# Domain-wall width from the dielectric response

A capacitance bridge measures how easily a ferroelectric's polarization $P$ changes in a field. An electron microscope can image how $P$ reverses across a domain wall. One curvature of the energy links the two.

Let the energy density be $f(P)+\tfrac g2(dP/dx)^2$, where $g$ is the cost of a polarization gradient. In a single domain, a field $E$ along the polarization gives $f'(P)=E$. Close to the spontaneous value $P_s$, the response is therefore

$$s\equiv\frac{dP}{dE}=\frac1{f''(P_s)}.$$

Now take an uncharged wall with no field, with $x$ along its normal. Minimizing the energy gives $g\,d^2P/dx^2=f'(P)$. Far from the centre, write $P=P_s-q$ with $q$ small:

$$g\,\frac{d^2q}{dx^2}=\frac qs,\qquad q\propto e^{-x/\ell},\qquad \ell=\sqrt{gs}.$$

The tail of the wall is thus set by the bulk response, whatever the shape of $f$ between the two domain states.

The full width does need that shape. For the quartic energy $f=-\tfrac a2P^2+\tfrac b4P^4$, with $a,b>0$, the wall is $P=P_s\tanh(x/\xi)$, with $x$ measured from its centre. Its tail falls as $e^{-2x/\xi}$, so $\xi=2\ell$ and

$$\boxed{\xi^2=4gs}$$

At fixed $g$ and $s$, $P_s$ has dropped out.

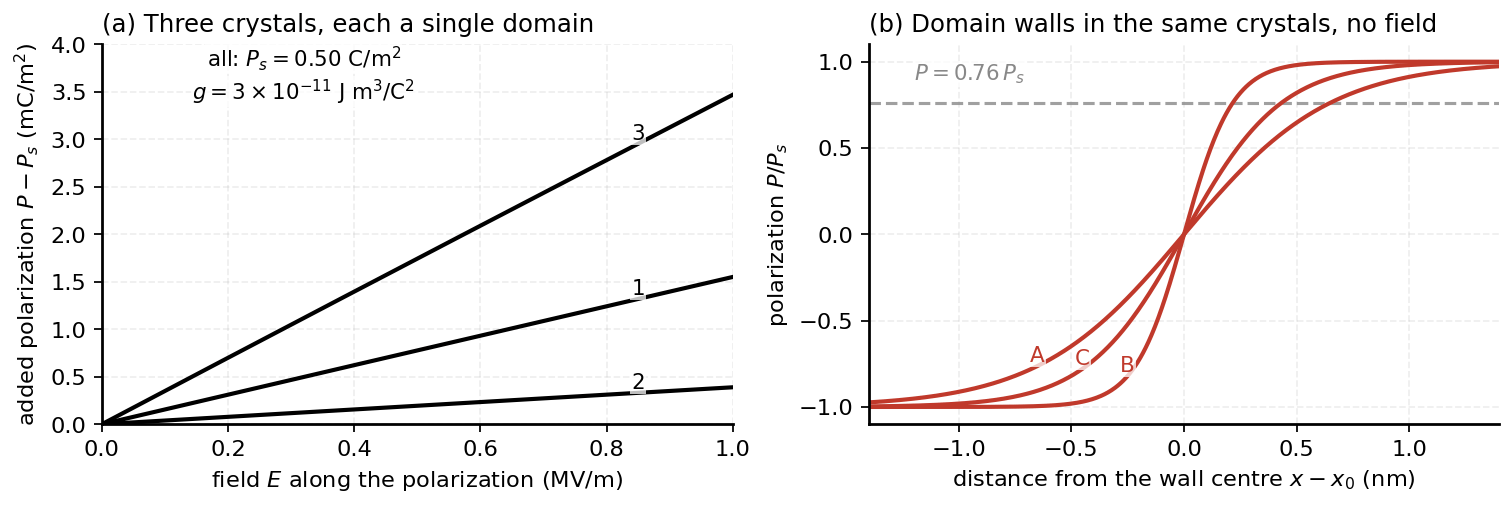

The figure shows three model crystals calculated with this quartic energy; the walls carry letters in place of the crystals' numbers. In panel (a), line 1 gains about 1.55 mC/m² at 1 MV/m, so $s=1.55\times10^{-9}$ F/m. With the stated $g$,

$$\xi=\sqrt{4(3\times10^{-11})(1.55\times10^{-9})}\ \text m=0.43\ \text{nm}.$$

Since $\tanh1=0.76$, each wall meets the dashed line in panel (b) at $x-x_0=\xi$. The wall that crosses it at 0.43 nm belongs to crystal 1.

The other two crystals allow a test without the value of $g$, provided they share it. At the right edge of panel (a), line 3 stands about nine times as high as line 2. Their wall widths should then differ by a factor of three, and the outermost and innermost crossings on the dashed line do. The crystal that yields most to the field has the broadest wall.

For a real crystal, the relation can be turned round: $g=\xi^2/4s$ gives the gradient coefficient from an imaged wall and a single-domain permittivity. It works best for broad walls. Crystal 2 has values roughly like those of lithium tantalate, where atomic planes are about 0.26 nm apart. Its $\xi$ is smaller than that spacing, which strains the continuum description.